\section{Activation-energy plots when the barrier depends on temperature}

The slope of a Richardson plot is an energy, but it is not the barrier at the temperatures of the measurement if that barrier shifts with temperature. This page works through a CoSi$_2$ contact on p-type Si. From saturation currents and one optical reading we infer the barrier, its temperature coefficient and the Richardson constant, each with a standard error.

\subsection{The data}

All readings below are made for the exercise and rounded as data are. The diode has an area $S=1$ mm$^2$. Its saturation current $I_s$ is the prefactor in $I=I_s[\exp(qV/kT)-1]$, with $V>0$ in the forward direction. The last column of the table is
\begin{equation}
y_i=\ln\frac{I_{s,i}}{S\,T_i^2A_1},\qquad A_1=1\ \mathrm{A\,cm^{-2}\,K^{-2}},
\label{eq:y}
\end{equation}
where $A_1$ makes the argument of the logarithm a pure number.

\begin{center}
\begin{tabular}{rrlr}
\hline
$T_i$ (K) & $I_{s,i}$ & unit & $y_i$ \\
\hline
120 & 0.535 & fA & $-40.13$ \\
140 & 0.410 & pA & $-33.80$ \\
160 & 71.1 & pA & $-28.91$ \\
180 & 3.85 & nA & $-25.16$ \\
200 & 87 & nA & $-22.25$ \\
220 & 1.34 & $\mu$A & $-19.70$ \\
\hline
\end{tabular}
\end{center}

Each current has an independent relative standard error $u=0.05$. Internal photoemission on the same diode gives a barrier $\phi_p=0.446$ eV at $T_p=160$ K, with standard error $s_p=0.003$ eV, independent of the current errors. Temperatures and area are taken as free of error.

\subsection{The model}

We write barriers as energies. For p-type Si, $\phi_B$ is the distance from the metal Fermi level down to the valence-band edge at the interface. The premises are:
\begin{itemize}
\item the current is thermionic emission over a laterally uniform barrier;
\item the Richardson constant $A^*$ does not depend on temperature;
\item photoemission and current probe the same zero-bias barrier;
\item over the measured range the barrier is linear in temperature.
\end{itemize}
Hence
\begin{equation}
I_s=S A^*T^2\exp\!\left[-\frac{\phi_B(T)}{kT}\right],\qquad \phi_B(T)=\phi_0-aT .
\label{eq:model}
\end{equation}
The three unknowns are $\phi_0$, $a$ and $A^*$.

\subsection{What the slope and intercept mean}

Put $x=1/T$. For any differentiable $\phi_B(T)$, we have $dT/dx=-T^2$, so
\begin{equation}
-k\,\frac{d}{dx}\ln\frac{I_s}{T^2}
=\frac{d(x\phi_B)}{dx}
=\phi_B-T\frac{d\phi_B}{dT}.
\label{eq:slope}
\end{equation}
For the linear barrier the right-hand side is $(\phi_0-aT)+aT=\phi_0$ at every temperature in the range. The plot is therefore straight, although the barrier changes along it. Written out,
\begin{equation}
\ln\frac{I_s}{S T^2A_1}=\ln\frac{A_{\rm app}}{A_1}-\frac{\phi_0}{k}\,x,
\qquad A_{\rm app}=A^*e^{a/k}.
\label{eq:line}
\end{equation}
The slope gives $\phi_0$, the value of the barrier line extrapolated to $T=0$. The intercept gives an apparent Richardson constant. If barriers are quoted as potentials in volts, with $a$ in V/K, the exponent reads $qa/k$.

The currents alone cannot separate $a$ from $A^*$. Replace $a$ by $a+\delta$ and $A^*$ by $A^*e^{-\delta/k}$: then $A_{\rm app}$ and $\phi_0$ stay the same, and so does each current. This is why we need the photoemission reading.

\subsection{Inferring the parameters}

To first order, a relative error $u$ in $I_s$ is an absolute error $u$ in $y$. All points thus have equal weight in a least-squares line. With $N=6$, means $\bar x,\bar y$ and $S_{xx}=\sum_i(x_i-\bar x)^2$,
\begin{equation}
\phi_0=-\frac{k}{S_{xx}}\sum_i(x_i-\bar x)\,y_i,
\qquad
\ln\frac{A_{\rm app}}{A_1}=\bar y+\frac{\phi_0}{k}\bar x .
\label{eq:fit}
\end{equation}
The data give $\phi_0=0.4646$ eV and $A_{\rm app}=117$ A\,cm$^{-2}$\,K$^{-2}$.

Check the line before using it. The sum of squared residuals divided by $u^2$ is 3.94. Its expected value is $N-2=4$, and for Gaussian errors its standard deviation is $\sqrt{8}$. The sum lies within one standard deviation of its expected value.

The optical reading fixes the remaining two unknowns. From $\phi_p=\phi_0-aT_p$ and $A^*=A_{\rm app}e^{-a/k}$,
\begin{equation}
a=\frac{\phi_0-\phi_p}{T_p},\qquad
\ln\frac{A^*}{A_1}=\bar y+\frac{\phi_0}{k}\left(\bar x-\frac1{T_p}\right)+\frac{\phi_p}{kT_p}.
\label{eq:sep}
\end{equation}
This yields $a=0.116$ meV/K and $A^*=30.5$ A\,cm$^{-2}$\,K$^{-2}$.

\subsection{How the errors carry through}

The slope is a weighted sum of the $y_i$ with weights $(x_i-\bar x)/S_{xx}$. Squaring the weights and adding gives its variance, $u^2/S_{xx}$. The mean $\bar y$ has variance $u^2/N$. Its covariance with the slope is proportional to $\sum_i(x_i-\bar x)=0$, so the two are uncorrelated. With $s_0$ the standard error of $\phi_0$,
\begin{equation}
s_0=\frac{k\,u}{\sqrt{S_{xx}}},\qquad
s_a=\frac{\sqrt{s_0^2+s_p^2}}{T_p},
\label{eq:err1}
\end{equation}
and, because $\bar y$, $\phi_0$ and $\phi_p$ have uncorrelated errors, equation~\eqref{eq:sep} gives
\begin{equation}
s_{\ln A^*}^2=\frac{u^2}{N}
+\left(\frac{s_0}{k}\right)^2\left(\bar x-\frac1{T_p}\right)^2
+\left(\frac{s_p}{kT_p}\right)^2 .
\label{eq:err2}
\end{equation}

\begin{center}
\begin{tabular}{lll}
\hline
quantity & value & standard error \\
\hline
$\phi_0$ (eV) & 0.4646 & 0.0014 \\
$a$ (meV/K) & 0.116 & 0.021 \\
$\ln(A^*/A_1)$ & 3.42 & 0.22 \\
\hline
\end{tabular}
\end{center}

One standard error in the logarithm spans $A^*$ from 24 to 38 A\,cm$^{-2}$\,K$^{-2}$. The last term of \eqref{eq:err2} exceeds the sum of the other two, so an error-free optical reading would reduce the variance of $\ln A^*$ more than error-free currents would.

The middle term vanishes when $1/T_p=\bar x$, that is, when the optical reading is taken at the harmonic mean of the current temperatures, here 163 K. The slope error then drops out of $A^*$, but it remains in $a$.

An error in the area acts differently. If the true area is $(1+\epsilon)S$, every $y_i$ shifts by $-\ln(1+\epsilon)$. The slope, $\phi_0$ and $a$ are unchanged, and $\ln A^*$ takes the whole shift.

\subsection{Quoting the barrier at a working temperature}

Do not quote $\phi_0$ as the barrier of the diode at $T_p$: it is too high by $aT_p=18.6$ meV. Eliminate $a$ instead:
\begin{equation}
\phi_B(T)=\left(1-\frac{T}{T_p}\right)\phi_0+\frac{T}{T_p}\,\phi_p,
\label{eq:barrier}
\end{equation}
\begin{equation}
s_B^2(T)=\left(1-\frac{T}{T_p}\right)^2s_0^2+\left(\frac{T}{T_p}\right)^2s_p^2 .
\label{eq:barriererr}
\end{equation}
This form includes the correlation between $\phi_0$ and $a$, which arises because $a$ is computed from $\phi_0$. At 120 K the barrier is 0.451 eV with standard error 2.3 meV; at 220 K it is 0.439 eV with standard error 4.2 meV.

The barrier drops steadily below the slope energy $\phi_0$ as the diode warms, and over the measured range its error limits move apart. The curves show equation \eqref{eq:barrier} and the limits one standard error above and below it, with the optical reading fixed at $\phi_p=0.446$ eV and $T_p=160$ K. Below 120 K, the lowest temperature of the current data, the line is an extrapolation, and it meets $\phi_0$ only at $T=0$.

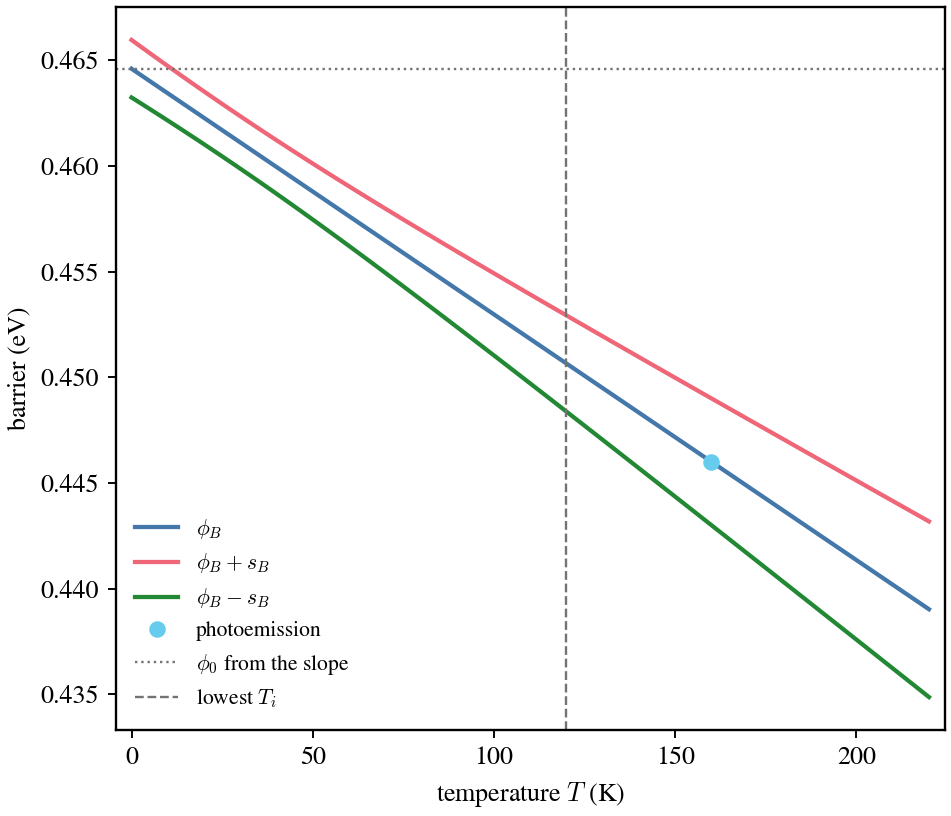

Likewise, do not quote the intercept as the Richardson constant. For this diode it exceeds $A^*$ by the factor $e^{a/k}=3.86$.